# Shot-noise limit of the polarisation angle from a four-pixel mosaic

## Problem

A silicon image sensor carries linear analysers on its pixels. Each group of four neighbouring pixels has its transmission axes at 0°, 45°, 90° and 135°. One such group records part of an outdoor haze image. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Mean number of electrons, sum over the four pixels | $N_e$ | 10000 electrons |
| Degree of linear polarisation of the light | $P$ | 0.1 |
| Extinction ratio, equal for all four analysers | $X$ | 50 |
| Polarisation angle, for the sample counts | $\theta$ | 20° |

The following premises hold throughout:

- The four pixels receive the same light and have the same response.
- Their electron counts are independent and Poisson distributed. Dark current, read noise and cross-talk are set to zero.
- All angles are measured in the same sense from the 0° axis. The angles $\theta$ and $\theta+180^\circ$ describe the same polarisation.
- The extinction ratio is $X=T_1/T_2$, where $T_1$ and $T_2$ are the analyser's transmittances for light polarised along its axis and across it.

**(a)** Find the mean count of each pixel.

**(b)** Derive the standard deviation $\sigma_\theta$ of the measured angle for small errors. Evaluate it for ideal analysers and for the given $X$, at the same $N_e$.

**(c)** How many electrons does the group need for a standard deviation of 1°?

**(d)** Check the small-error step, and find how far another estimator could improve on the result.

## Solution

### (a) Mean counts

Let $M$ be the mean number of electrons that one pixel would collect without its analyser. A fraction $P$ of the light is fully polarised at the angle $\theta$, and the fraction $1-P$ is unpolarised.

For an analyser axis at $\varphi$, Malus's law applied to both transmission channels gives the polarised part a transmittance

$$T_1\cos^2(\theta-\varphi)+T_2\sin^2(\theta-\varphi).$$

Averaging this over all angles gives $(T_1+T_2)/2$ for the unpolarised part. The mean count is therefore

$$\mu(\varphi)=M\left[(1-P)\frac{T_1+T_2}{2}+P\left(T_1\cos^2(\theta-\varphi)+T_2\sin^2(\theta-\varphi)\right)\right].$$

With $\cos^2 a=(1+\cos 2a)/2$ and $\sin^2 a=(1-\cos 2a)/2$ this becomes

$$\mu(\varphi)=M\,\frac{T_1+T_2}{2}\left[1+P\,\frac{T_1-T_2}{T_1+T_2}\cos 2(\theta-\varphi)\right].$$

Dividing the numerator and denominator of the inner fraction by $T_2$ brings in the extinction ratio. Define the effective modulation

$$p=P\,\frac{X-1}{X+1}.$$

Over the four axes the cosine terms cancel in pairs, because axes 90° apart give cosines of opposite sign. The sum of the means is thus $2M(T_1+T_2)=N_e$, and

$$\mu(\varphi)=\frac{N_e}{4}\left[1+p\cos 2(\theta-\varphi)\right].$$

An ideal analyser has $T_2=0$. This is the limit $X\to\infty$, in which $p=P$.

For the given data, $p$ = 0.0961. At $\theta$ = 20° the mean counts are:

| Analyser axis | Mean count (electrons) | Poisson standard deviation (electrons) |
|---|---|---|
| 0° | 2684.0 | 51.8 |
| 45° | 2654.4 | 51.5 |
| 90° | 2316.0 | 48.1 |
| 135° | 2345.6 | 48.4 |

### (b) Uncertainty of the angle

**The estimator.** Let $n_0,n_{45},n_{90},n_{135}$ be the recorded counts. Form two differences between crossed analysers:

$$D_1=n_0-n_{90},\qquad D_2=n_{45}-n_{135}.$$

From part (a), their means are

$$\bar D_1=\frac{N_e p}{2}\cos2\theta,\qquad \bar D_2=\frac{N_e p}{2}\sin2\theta.$$

The means are the components of a vector with length $L=N_e p/2$ and direction $2\theta$. The angle is therefore estimated as

$$\hat\theta=\frac12\,\operatorname{atan2}(D_2,D_1),$$

where atan2 returns the direction of the vector $(D_1,D_2)$ in the correct quadrant.

**The noise of the differences.** The variance of a Poisson count equals its mean, and variances of independent counts add even when the counts are subtracted. Hence

$$\operatorname{Var}D_1=\mu(0^\circ)+\mu(90^\circ)=\frac{N_e}{2},\qquad
\operatorname{Var}D_2=\mu(45^\circ)+\mu(135^\circ)=\frac{N_e}{2}.$$

The two differences use separate pixels, so their covariance is zero. The noise has the same standard deviation, $\sigma_D=\sqrt{N_e/2}$, in every direction of the $(D_1,D_2)$ plane.

**From vector to angle.** For small deviations $\delta D_1$ and $\delta D_2$, the differential of the estimator is

$$\delta\hat\theta=\frac12\,\frac{\bar D_1\,\delta D_2-\bar D_2\,\delta D_1}{\bar D_1^2+\bar D_2^2}.$$

Squaring and averaging, with zero covariance, gives

$$\sigma_\theta^2=\frac14\,\frac{(\bar D_1^2+\bar D_2^2)\,\sigma_D^2}{(\bar D_1^2+\bar D_2^2)^2}
=\frac{\sigma_D^2}{4L^2}
=\frac{N_e/2}{N_e^2p^2}
=\frac{1}{2N_e p^2}.$$

The result, in radians, is

$$\boxed{\sigma_\theta=\frac{1}{p\sqrt{2N_e}}=\frac{X+1}{X-1}\,\frac{1}{P\sqrt{2N_e}}}$$

The polarisation angle $\theta$ has dropped out.

**Numbers for ideal analysers.** With $p=P$,

$$\sigma_{\theta,\mathrm{ideal}}=\frac{1}{0.1\times\sqrt{2\times 10000}}\ \text{rad}=0.0707\ \text{rad}.$$

Multiplication by $180^\circ/\pi$ converts this to 4.05°.

**Numbers for the given extinction ratio.** The vector has the length $L$ = 480 electrons, and the noise in each component is $\sigma_D$ = 70.7 electrons. The direction $2\theta$ then has the standard deviation $\sigma_D/L$ = 0.147 rad. Half of this is

$$\sigma_\theta=0.0736\ \text{rad},$$

or 4.22°. At equal $N_e$, the finite extinction ratio raises the uncertainty by 4.08 %.

### (c) Electrons needed for a target uncertainty

Solving the boxed formula for the number of electrons gives

$$N_{\mathrm{req}}=\frac{1}{2p^2\sigma_{\mathrm{target}}^2},$$

with the target in radians. The target of 1° equals 0.0175 rad, so the group needs $N_{\mathrm{req}}$ = 1.78 × 10⁵ electrons. This is 17.8 times the number in the given exposure.

If the light stays the same and independent exposures are added, their mean counts add and the sums remain Poisson distributed. The target is then reached with 18 exposures of 10000 electrons each.

### (d) Two checks

**The small-error step.** The derivation replaced the direction of the vector by its first-order change. To test this step, replace the noise of $D_1$ and $D_2$ by independent Gaussian noise with the same variance $N_e/2$. Divide the vector by $\sigma_D$, so that each component has unit variance and the mean vector has the length

$$\rho=\frac{L}{\sigma_D}=p\sqrt{\frac{N_e}{2}}.$$

Here $\rho$ = 6.79. Let $r$ be the length of the scaled noisy vector and $\delta$ its angle from the mean vector, with $-\pi<\delta\le\pi$. In these polar coordinates the probability density of $\delta$ is

$$f(\delta)=\frac{1}{2\pi}\int_0^\infty r\,\exp\left[-\frac{r^2-2r\rho\cos\delta+\rho^2}{2}\right]dr.$$

Write $b=\rho\cos\delta$. Integration by parts, followed by completing the square, gives

$$f(\delta)=\frac{e^{-\rho^2/2}}{2\pi}\left[1+b\sqrt{\frac{\pi}{2}}\;e^{b^2/2}\left(1+\operatorname{erf}\frac{b}{\sqrt2}\right)\right].$$

The error of $\hat\theta$ is $\delta/2$. Its root-mean-square value is

$$\sigma_G=\frac12\left[\int_{-\pi}^{\pi}\delta^2 f(\delta)\,d\delta\right]^{1/2}.$$

Numerical integration yields $\sigma_G$ = 0.0744 rad, or 4.27°. In this Gaussian model the full error exceeds the small-error formula by 1.1 %.

The mean number of electrons $N_e$ is varied in the plot of $\sigma_G$ and $\sigma_\theta$, with $P$ = 0.1 and $X$ = 50 held fixed. The two curves merge at large $N_e$, and towards smaller $N_e$ the full error first rises above the small-error formula. At the lowest counts the order is reversed: the full error flattens, while the formula keeps growing as $1/\sqrt{N_e}$.

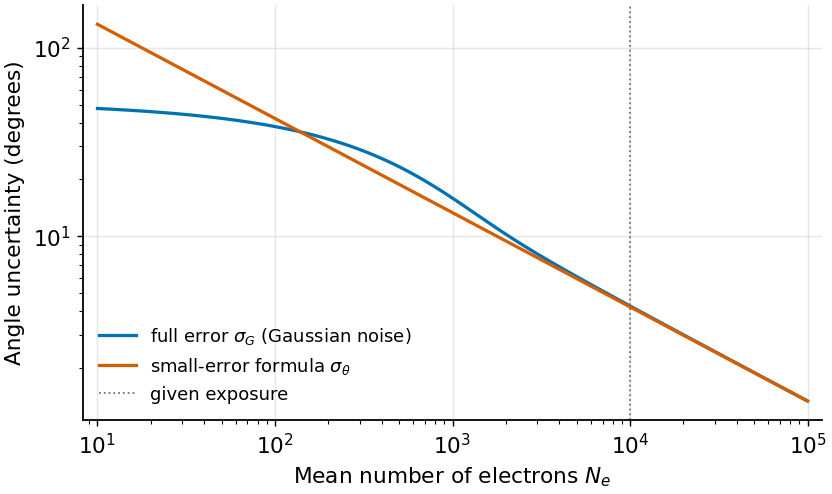

**The choice of estimator.** The Cramér–Rao theorem bounds the variance of an unbiased estimator from below by $1/I$, where $I$ is the Fisher information. For independent Poisson counts with means $\mu_i$,

$$I=\sum_i\frac{1}{\mu_i}\left(\frac{\partial\mu_i}{\partial\theta}\right)^2.$$

Take $N_e$ and $p$ as known. Inserting the four means and combining crossed pairs gives

$$I=2N_ep^2B,\qquad
B=\frac{\sin^2 2\theta}{1-p^2\cos^2 2\theta}+\frac{\cos^2 2\theta}{1-p^2\sin^2 2\theta}.$$

With $u=\sin^2 2\theta\cos^2 2\theta$, which lies between 0 and 1/4, the factor becomes

$$B=\frac{1-p^2(1-2u)}{1-p^2+p^4u},\qquad
\frac{dB}{du}=\frac{p^2(1-p^2)(2-p^2)}{(1-p^2+p^4u)^2}.$$

For $0<p<1$ the derivative is positive. $B$ therefore rises from 1 at $u=0$ to $1/(1-p^2/2)$ at $u=1/4$. The lower bound on the standard deviation satisfies

$$\frac{1}{\sqrt I}\ \ge\ \sigma_\theta\sqrt{1-\frac{p^2}{2}}.$$

If $N_e$ and $p$ must be estimated as well, the bound cannot fall, since discarding knowledge adds no information about $\theta$. For the given data, an unbiased estimator can thus lie below the boxed result by at most 0.23 %.

## Answer

| Case | Electrons | Angle uncertainty |
|---|---|---|
| Ideal analysers | 10000 | 4.05° |
| Extinction ratio 50 | 10000 | 4.22° |
| Extinction ratio 50, target set | 1.78 × 10⁵ | 1° |

The uncertainty scales as $1/p$ and as $1/\sqrt{N_e}$. Halving the degree of polarisation at fixed $X$ therefore requires four times as many electrons for the same angle uncertainty.